Dear Clara,

Second-harmonic generation far from phase matching leaves little energy in the harmonic, yet it shifts the phase of the fundamental in proportion to the intensity. The shift therefore acts as a Kerr index. Below I derive its size and sign, find where the proportionality ends, and compare it with an intrinsic Kerr index for a model of single-domain lithium niobate.

\section*{Premises and conventions}

The crystal fills $0<z<L$. It is homogeneous, non-magnetic and lossless, and it has a single domain, so its quadratic coefficient does not vary with $z$. Plane monochromatic waves travel along $z$, perpendicular to the polar axis, and all fields and polarisations lie along that axis. Reflected waves are left out, and so are fields at frequencies other than $\omega$ and $2\omega$. No harmonic enters at $z=0$. I write
\begin{equation}
E=\tfrac12\left[E_1e^{i(k_1z-\omega t)}+E_2e^{i(k_2z-2\omega t)}\right]+\mathrm{c.c.},
\label{field}
\end{equation}
with $k_1=n_1\omega/c$ and $k_2=2n_{2\omega}\omega/c$. Here $n_1$ and $n_{2\omega}$ are the refractive indices at $\omega$ and $2\omega$. The vacuum wavelength of the fundamental is $\lambda=2\pi c/\omega$, and the mismatch is
\begin{equation}
\Delta k=k_2-2k_1=\frac{4\pi}{\lambda}\,(n_{2\omega}-n_1).
\label{mismatch}
\end{equation}
With the time factor $e^{-i\omega t}$, an increase of the refractive index increases the phase of $E_1$ at the exit. A positive Kerr index thus gives a positive phase.

The quadratic polarisation is $P=2\varepsilon_0 d\,E^2$, with one real coefficient $d=d_{33}$ for both frequencies. The intrinsic cubic response is added later.

\section*{The coupled equations}

Insert (\ref{field}) into $E^2$. The square of the first term gives $\tfrac14E_1^2e^{2i(k_1z-\omega t)}$. The cross term of $E_2$ with $E_1^*$ occurs twice and gives $\tfrac12E_2E_1^*e^{i(k_2-k_1)z-i\omega t}$. Writing the polarisation as $P=\tfrac12[P_1e^{-i\omega t}+P_2e^{-2i\omega t}]+\mathrm{c.c.}$, we read off
\begin{equation}
P_1=2\varepsilon_0d\,E_2E_1^*e^{i(k_2-k_1)z},\qquad
P_2=\varepsilon_0d\,E_1^2e^{2ik_1z}.
\label{pol}
\end{equation}

For each frequency $\omega_j=j\omega$, Maxwell's equations give
\begin{equation}
\left(\frac{d^2}{dz^2}+k_j^2\right)E_je^{ik_jz}=-\mu_0\omega_j^2P_j .
\end{equation}
The term $k_j^2E_j$ cancels when the derivative is carried out. I assume slowly varying amplitudes, $|E_j''|\ll 2k_j|E_j'|$, where a prime means $d/dz$. What remains on the left is $2ik_jE_j'e^{ik_jz}$. Solving for $E_j'$ and using $\mu_0\varepsilon_0c^2=1$ gives
\begin{equation}
E_j'=\frac{i\omega_j}{2\varepsilon_0cn_j}\,P_je^{-ik_jz},
\end{equation}
where $n_j$ stands for $n_1$ when $j=1$ and for $n_{2\omega}$ when $j=2$. With (\ref{pol}) this becomes
\begin{equation}
E_1'=\frac{i\omega d}{n_1c}E_2E_1^*e^{i\Delta kz},\qquad
E_2'=\frac{i\omega d}{n_{2\omega}c}E_1^2e^{-i\Delta kz}.
\label{coupled}
\end{equation}
In the second equation the doubled frequency has cancelled the factor $\tfrac12$.

Choose the origin of time so that $E_1(0)=E_0>0$, and set $E_1=E_0u_1$ and $E_2=E_0\sqrt{n_1/n_{2\omega}}\,u_2$. Both equations then contain the same coupling rate $\Gamma$:
\begin{equation}
u_1'=i\Gamma u_2u_1^*e^{i\Delta kz},\qquad
u_2'=i\Gamma u_1^2e^{-i\Delta kz},\qquad
\Gamma=\frac{\omega dE_0}{c\sqrt{n_1n_{2\omega}}}.
\label{scaled}
\end{equation}
The entrance values are $u_1=1$ and $u_2=0$.

The intensity of the incoming wave inside the crystal is $I=\tfrac12n_1\varepsilon_0cE_0^2$. Replacing $E_0^2$ by $2I/(n_1\varepsilon_0c)$ and $\omega$ by $2\pi c/\lambda$ yields
\begin{equation}
\Gamma^2=\frac{8\pi^2d^2I}{\varepsilon_0c\lambda^2n_1^2n_{2\omega}} .
\label{gamma}
\end{equation}

\section*{The phase at low conversion}

Expand in powers of $\Gamma$ at fixed $L$ and $\Delta k\neq0$. In the equation for $u_2$, the lowest order has $u_1=1$, hence
\begin{equation}
u_2(z)=i\Gamma\int_0^ze^{-i\Delta ks}\,ds
=\frac{\Gamma}{\Delta k}\left(1-e^{-i\Delta kz}\right).
\label{harmonic}
\end{equation}
This harmonic acts back on the fundamental. To second order in $\Gamma$ we may again put $u_1^*=1$ on the right of its equation:
\begin{equation}
u_1'=\frac{i\Gamma^2}{\Delta k}\left(e^{i\Delta kz}-1\right).
\label{back}
\end{equation}
The constant $-1$ comes from the harmonic component that is locked to its driving polarisation, and it adds up along the crystal. The oscillating term comes from the freely travelling harmonic component and does not add up.

Integration from $0$ to $L$ gives
\begin{equation}
u_1(L)=1-\frac{\Gamma^2}{\Delta k^2}(1-\cos\Delta kL)
-\frac{i\Gamma^2}{\Delta k}\left(L-\frac{\sin\Delta kL}{\Delta k}\right).
\label{uone}
\end{equation}
For a number $1+\epsilon$ with small $\epsilon$, the phase to first order in $\epsilon$ is the imaginary part of $\epsilon$. With $\operatorname{sinc}x=\sin x/x$, the phase $\varphi=\arg u_1$ is therefore, to order $\Gamma^2$,
\begin{equation}
\boxed{\;\varphi(L)=-\frac{\Gamma^2L}{\Delta k}
\left[1-\operatorname{sinc}(\Delta kL)\right].\;}
\label{phase}
\end{equation}

The real part of (\ref{uone}) accounts for the energy. It lowers $|u_1|^2$ by $2\Gamma^2(1-\cos\Delta kL)/\Delta k^2$, which equals $|u_2(L)|^2$ from (\ref{harmonic}).

Since $|\sin x|\le|x|$, the bracket in (\ref{phase}) is never negative. A positive mismatch thus retards the phase and a negative one advances it. Near matching, $1-\operatorname{sinc}x$ tends to $x^2/6$, so $\varphi$ tends to $-\Gamma^2\Delta k\,L^3/6$ and vanishes at $\Delta k=0$. Perfect matching gives no phase shift at this order.

\section*{The effective Kerr index}

Let $|\Delta k|L\gg1$. Because $|\operatorname{sinc}x|\le1/|x|$, the bracket in (\ref{phase}) tends to one and $\varphi$ becomes $-\Gamma^2L/\Delta k$. An index change $n_2I$ would give the phase $2\pi n_2IL/\lambda$. Equating the two and inserting (\ref{gamma}) defines the cascaded index:
\begin{equation}
n_2^{\mathrm{casc}}=-\frac{\lambda\Gamma^2}{2\pi I\,\Delta k}
=-\frac{4\pi d^2}{\varepsilon_0c\lambda n_1^2n_{2\omega}\Delta k}.
\label{ncasc}
\end{equation}
With the mismatch (\ref{mismatch}), the wavelength drops out except through the dispersion of the material parameters:
\begin{equation}
n_2^{\mathrm{casc}}=-\frac{d^2}
{\varepsilon_0c\,n_1^2n_{2\omega}(n_{2\omega}-n_1)}.
\label{ndisp}
\end{equation}
If the refractive index is larger at $2\omega$ than at $\omega$, the cascaded index is negative.

\section*{Saturation}

To see how far the proportionality to $I$ reaches, we return to (\ref{scaled}) without expanding. Put $v=u_2e^{i\Delta kz}$, so that
\begin{equation}
u_1'=i\Gamma vu_1^*,\qquad v'=i\Delta k\,v+i\Gamma u_1^2 .
\label{rot}
\end{equation}
Let $\eta=|v|^2$ be the converted fraction. The equations give
\begin{equation}
\eta'=2\operatorname{Re}(v^*v')=-2\Gamma\operatorname{Im}(u_1^2v^*),\qquad
(|u_1|^2)'=2\Gamma\operatorname{Im}(u_1^2v^*).
\label{eta}
\end{equation}
Their sum vanishes, so $|u_1|^2=1-\eta$.

A second constant follows from the product rule:
\begin{equation}
(u_1^2v^*)'=2i\Gamma|u_1|^2|v|^2-i\Delta k\,u_1^2v^*-i\Gamma|u_1|^4 .
\end{equation}
The first and last terms are imaginary, so the derivative of $2\Gamma\operatorname{Re}(u_1^2v^*)$ is $2\Gamma\Delta k\operatorname{Im}(u_1^2v^*)$. By (\ref{eta}) this is $-\Delta k\,\eta'$. Both quantities vanish at the entrance, hence
\begin{equation}
2\Gamma\operatorname{Re}(u_1^2v^*)=-\Delta k\,\eta .
\label{constant}
\end{equation}
The phase rate is $\varphi'=\operatorname{Im}(u_1'/u_1)=\Gamma\operatorname{Re}(vu_1^{*2})/|u_1|^2$. The real part is the one in (\ref{constant}), because a complex number and its conjugate have equal real parts. Therefore
\begin{equation}
\varphi'=-\frac{\Delta k}{2}\,\frac{\eta}{1-\eta}.
\label{rate}
\end{equation}
The sign of the shift is thus opposite to that of $\Delta k$ at any conversion.

Next we need $\eta$. Since $|u_1^2v^*|^2=(1-\eta)^2\eta$ is the sum of the squares of the real and imaginary parts, (\ref{eta}) and (\ref{constant}) give
\begin{equation}
\eta'^2=4\Gamma^2(1-\eta)^2\eta-\Delta k^2\eta^2 .
\label{osc}
\end{equation}
The fraction rises from zero to the value $\eta_m$ at which the right side next vanishes, and then returns to zero. There the harmonic is absent and $|u_1|=1$, so the cycle repeats. The turning point obeys $2\Gamma(1-\eta_m)=|\Delta k|\sqrt{\eta_m}$, a quadratic equation for $\sqrt{\eta_m}$ with the positive solution
\begin{equation}
\sqrt{\eta_m}=\sqrt{1+q^2}-q,\qquad q=\frac{|\Delta k|}{4\Gamma}.
\label{turn}
\end{equation}
Because $\eta/(1-\eta)$ grows with $\eta$, the largest phase rate occurs at $\eta_m$. The turning condition turns (\ref{rate}) into
\begin{equation}
|\varphi'|\le\frac{|\Delta k|}{2}\frac{\eta_m}{1-\eta_m}
=\Gamma\sqrt{\eta_m}<\Gamma .
\label{bound}
\end{equation}
The low-conversion law predicts the mean rate $\Gamma^2/|\Delta k|$. Once $\Gamma$ reaches $|\Delta k|$, this prediction is at least $\Gamma$ and violates (\ref{bound}). The growth with intensity must have slowed by then.

The mean rate itself follows by one substitution. The bracket in $\eta'^2=\eta\,[4\Gamma^2(1-\eta)^2-\Delta k^2\eta]$ is a quadratic in $\eta$. Its roots have product one, so they are $\eta_m$ and $1/\eta_m$:
\begin{equation}
\eta'^2=4\Gamma^2\eta(\eta_m-\eta)(1/\eta_m-\eta).
\end{equation}
Setting $\eta=\eta_m\sin^2\theta$ gives
\begin{equation}
dz=\frac{\sqrt{\eta_m}}{\Gamma}\,
\frac{d\theta}{\sqrt{1-\eta_m^2\sin^2\theta}} .
\label{subst}
\end{equation}
The rise of $\eta$ corresponds to $0<\theta<\pi/2$, and the fall contributes equally to length and phase. Averaging (\ref{rate}) over a cycle and dividing by $\Gamma^2/|\Delta k|$, we get the saturation factor
\begin{equation}
S=\frac{\Delta k^2}{2\Gamma^2}\,
\frac{\displaystyle\int_0^{\pi/2}
\frac{\eta_m\sin^2\theta}{1-\eta_m\sin^2\theta}\,
\frac{d\theta}{\sqrt{1-\eta_m^2\sin^2\theta}}}
{\displaystyle\int_0^{\pi/2}
\frac{d\theta}{\sqrt{1-\eta_m^2\sin^2\theta}}} .
\label{sat}
\end{equation}
For $\Gamma\ll|\Delta k|$ the turning condition gives $\eta_m\to4\Gamma^2/\Delta k^2$. The ratio of the integrals tends to $\eta_m/2$, and $S$ tends to one. The mean slope in (\ref{ncasc}) is thus recovered over any whole number of cycles. At $\Gamma=|\Delta k|$, (\ref{sat}) gives $S=0.322$, less than half of the low-conversion rate.

$\Gamma^2/\Delta k^2$, which is proportional to the intensity at fixed $\Delta k$ and fixed material parameters, is varied in the figure; the curves give the magnitude of the phase rate averaged over whole cycles, in units of $|\Delta k|$. The full result follows the straight line of the low-conversion law only near the origin, then bends away below it while continuing to rise.

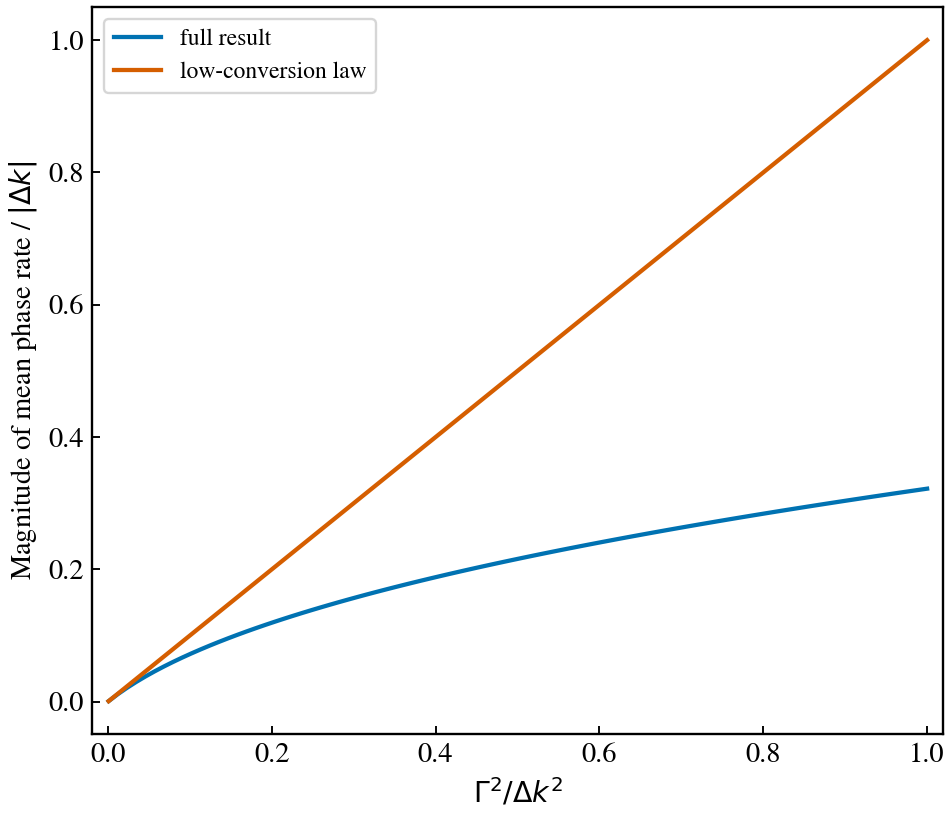

\section*{Adding the intrinsic Kerr index}

Let the crystal also have an intrinsic index change $n_2^{K}I$ at the fundamental. To first order in $I$ it adds the phase $2\pi n_2^{K}IL/\lambda$. Its effect on the mismatch is itself proportional to $I$, so it changes the cascaded phase at order $I^2$. At first order the two contributions add:
\begin{equation}
\varphi_{\mathrm{tot}}=\frac{2\pi}{\lambda}
\left(n_2^{K}+n_2^{\mathrm{casc}}\right)IL,\qquad |\Delta k|L\gg1 .
\label{total}
\end{equation}

\section*{Illustration: a model of unpoled lithium niobate}

Take a fundamental of vacuum wavelength 1300 nm in a single-domain crystal without periodic poling, with all fields along the polar axis. The material parameters are assumed values of a model crystal: $n_1=2.15$, $n_{2\omega}=2.20$, $d_{33}=0.025$ nm/V and an intrinsic Kerr index $n_2^{K}=0.2$ nm$^2$/W. The crystal is 1 cm long and the intensity inside it is 1 GW/cm$^2$.

Equation (\ref{mismatch}) gives $\Delta k=0.483$ $\mu$m$^{-1}$. The product $\Delta k\,L$ exceeds one thousand, so the sinc term changes the bracket in (\ref{phase}) by less than one part in a thousand. For the harmonic (\ref{harmonic}), the ratio $|E_2''|/(2k_2|E_2'|)$ is $\Delta k/(2k_2)=0.0114$, in line with the premise of slowly varying amplitudes.

From (\ref{gamma}) the coupling rate is $\Gamma=32.9$ cm$^{-1}$, so that $\Gamma/\Delta k=0.00680$. By (\ref{turn}) the converted fraction never exceeds 0.0185 per cent, and the factor (\ref{sat}) differs from one by less than one part in a thousand. The low-conversion result therefore applies, and (\ref{ncasc}) gives
\begin{equation}
n_2^{\mathrm{casc}}=-0.463\ \mathrm{nm^2/W}.
\end{equation}
Its magnitude is 2.32 times the assumed intrinsic index, and its sign is opposite. The cascaded phase is −0.224 rad, the intrinsic one is 0.0967 rad, and their sum is −0.127 rad. In this model crystal the mismatched harmonic reverses the sign of the total Kerr response, from self-focusing to self-defocusing.

With best wishes,

Anton